# Yield stress and length scale from a sheared Cu interlayer

Dear colleague,

Your Cu interlayer between CrN and Si can yield two parameters from one loading line: the shear yield stress $\tau_y$ and the length $\ell$ that sets the hardening. The readings below are made up for this exercise and rounded as data are. The inferred values therefore belong to the model film.

## What the film does above yield

Let $y$ run from 0 to $h$ across the Cu, let $\tau$ be the shear traction, and let $g(y)$ be the plastic shear (engineering strain). I assume:

- small shears, monotone loading and laterally uniform fields, so that equilibrium makes $\tau$ independent of $y$;
- a dissipation $\tau_y$ per unit volume and unit plastic shear;
- a defect energy $\tfrac12 m\ell^2 (dg/dy)^2$ per unit volume;
- plastic shear that vanishes at both interfaces, $g(0)=g(h)=0$.

For any variation $\delta g$ that vanishes at the faces, the work of the traction equals dissipation plus stored energy:

$$\int_0^h(\tau-\tau_y)\,\delta g\,dy=\int_0^h m\ell^2\,g'\,\delta g'\,dy .$$

Integration by parts gives $m\ell^2 g''=-(\tau-\tau_y)$, hence

$$g(y)=\frac{\tau-\tau_y}{2m\ell^2}\,y(h-y),\qquad \bar g=\frac{(\tau-\tau_y)h^2}{12\,m\ell^2}.$$

The hardening modulus against mean plastic shear is therefore $H=d\tau/d\bar g=12m\ell^2/h^2$.

Your instrument reads the displacement $u$ of one Cu face relative to the other, with the deformation of CrN and Si already subtracted. It contains an elastic part as well:

$$u=\frac{h\tau}{\mu}+\frac{h^3}{12m\ell^2}(\tau-\tau_y).$$

Displacements fix the product $m\ell^2$, so $\ell$ needs a convention. I set $m=\mu$; another choice multiplies $\ell$ by $\sqrt{\mu/m}$.

I assume that (001) planes lie parallel to the interfaces and that slip runs on {111} planes, all of which are then inclined to the interfaces. A cubic crystal sheared along a direction $\mathbf s$ in the plane with normal $\mathbf n$ has

$$\mu=C_{44}+(C_{11}-C_{12}-2C_{44})\sum_i n_i^2s_i^2 .$$

With $\mathbf n=(0,0,1)$ and $s_3=0$ the sum vanishes, so $\mu=C_{44}$ for every in-plane direction. The compiled room-temperature value for Cu (Blaschke) is $C_{44}=$ 75.7 GPa.

## The readings and their inversion

Film A has $h=$ 1000 nm with standard error $s_h=$ 10 nm. The tractions are taken as exact settings, and each displacement has an independent standard error $s_u=$ 0.3 nm.

| $\tau$ (MPa) | $u$ (nm) |
|---|---|
| 140 | 17 |
| 160 | 29.1 |
| 180 | 41.8 |
| 200 | 54.9 |
| 220 | 66.9 |

Write $\bar\tau$ and $\bar u$ for the means and $S=\sum_i(\tau_i-\bar\tau)^2$. The least-squares slope is

$$c=\frac1S\sum_i(\tau_i-\bar\tau)\,u_i .$$

Here $\bar u=$ 41.9 nm and $c=$ 0.628 nm/MPa. The sum of squared residuals divided by $s_u^2$ is 3.5, against an expected value of 3 for five readings and two fitted parameters.

Equating $c$ to the slope of the model line, and $\bar u$ to its value at $\bar\tau$, gives

$$\ell^2=\frac{h^3}{12(\mu c-h)},\qquad \tau_y=\frac{\mu(c\bar\tau-\bar u)}{\mu c-h}.$$

The results are $\ell=$ 42.3 nm and $\tau_y=$ 115.6 MPa. The lowest traction in the table lies above this yield stress, as the inversion requires. The hardening modulus is $H=$ 1.63 GPa. The raw slope against total shear, $h/c=$ 1.59 GPa, is lower because it includes the elastic compliance: $c/h=1/\mu+1/H$.

## How the errors carry through

The weights $\tau_i-\bar\tau$ sum to zero, so the errors of $c$ and $\bar u$ are uncorrelated. Their standard errors are $s_c=s_u/\sqrt S$ and $s_{\bar u}=s_u/\sqrt5$. I treat $\mu$ as exact. Differentiating the two inversion formulas gives, to first order,

$$\frac{\delta\ell}{\ell}=\left[\frac32+\frac{h}{2(\mu c-h)}\right]\frac{\delta h}{h}-\frac{\mu\,\delta c}{2(\mu c-h)},$$

$$\delta\tau_y=\frac{\tau_y\,\delta h+\mu(\bar\tau-\tau_y)\,\delta c-\mu\,\delta\bar u}{\mu c-h}.$$

With independent errors, the contributions add in squares:

| Standard error | From thickness | From displacements | Combined |
|---|---|---|---|
| $\ell$ (nm) | 0.64 | 0.16 | 0.66 |
| $\tau_y$ (MPa) | 0.025 | 0.54 | 0.54 |

The two parameters ask for different improvements. Thickness dominates the error of $\ell$, so a better cross-section helps there. Displacement noise dominates the error of $\tau_y$, so more readings help there.

## A second film tests the thickness law

Film B has thickness $h_B=$ 500 nm with standard error 5 nm. At $\tau_B=$ 300 MPa it reads $u_B=$ 16.6 nm, with the same $s_u$. I assume that it shares $\tau_y$, $\ell$ and orientation with film A.

Suppose $H\propto h^{-n}$. The plastic displacement at fixed traction is $(\tau-\tau_y)h/H$, so it scales as $h^k$ with $k=n+1$. Film A, extrapolated to $\tau_B$, has the plastic displacement

$$Q=\bar u+c(\tau_B-\bar\tau)-\frac{h_A\tau_B}{\mu},$$

and film B should show

$$u_k=\frac{h_B\tau_B}{\mu}+r^kQ,\qquad r=\frac{h_B}{h_A}.$$

This form uses the independent data $h_A$, $h_B$, $c$ and $\bar u$ directly, so the shared errors of $\ell$ and $\tau_y$ are handled correctly. The difference $u_B-u_k$ has the variance

$$\begin{aligned}s_k^2={}&s_u^2+\left(\frac{\tau_B}{\mu}+\frac{k r^kQ}{h_B}\right)^2s_{h_B}^2+r^{2k}\left(\frac{\tau_B}{\mu}+\frac{kQ}{h_A}\right)^2s_{h_A}^2\\&+r^{2k}\left[s_{\bar u}^2+(\tau_B-\bar\tau)^2s_c^2\right].\end{aligned}$$

For inverse-square hardening, $k=3$, the prediction is 16.1 nm. The reading differs from it by 0.65 standard errors. For $H\propto1/h$, $k=2$, the prediction is 30.3 nm, and the difference is 15 standard errors. Of these two laws, the made-up readings support the inverse square.

The curves for the two hardening laws meet at the thickness of film A, 1000 nm, and for thinner films the inverse-square law gives the smaller displacement. Plotted is the predicted $u$ against film thickness at a fixed traction of 300 MPa, with $\mu=C_{44}$ and the plastic part scaled from film A's extrapolated value $Q$. The reading of film B lies close to the inverse-square curve and well below the other.

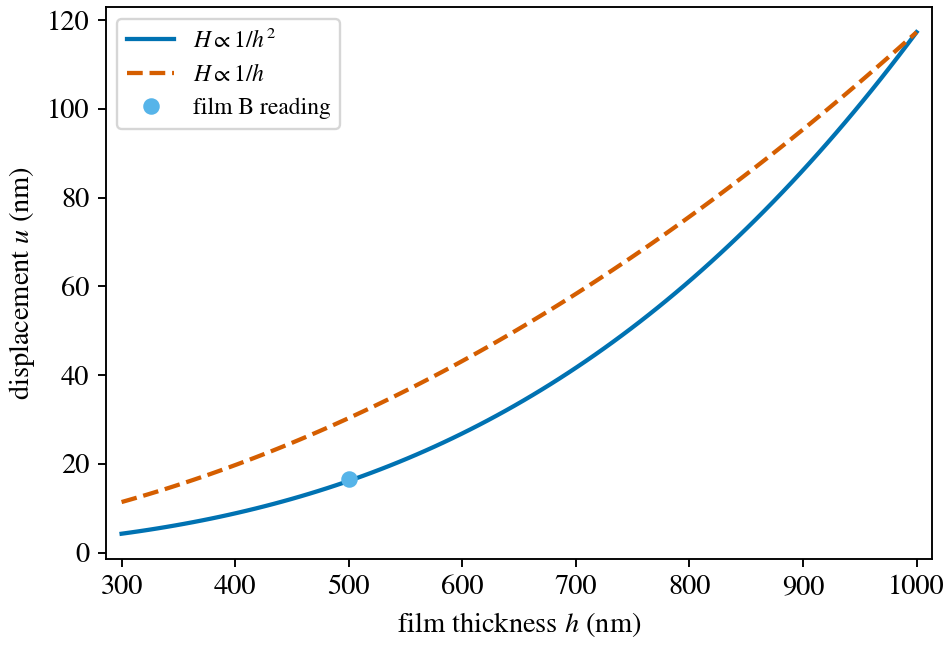

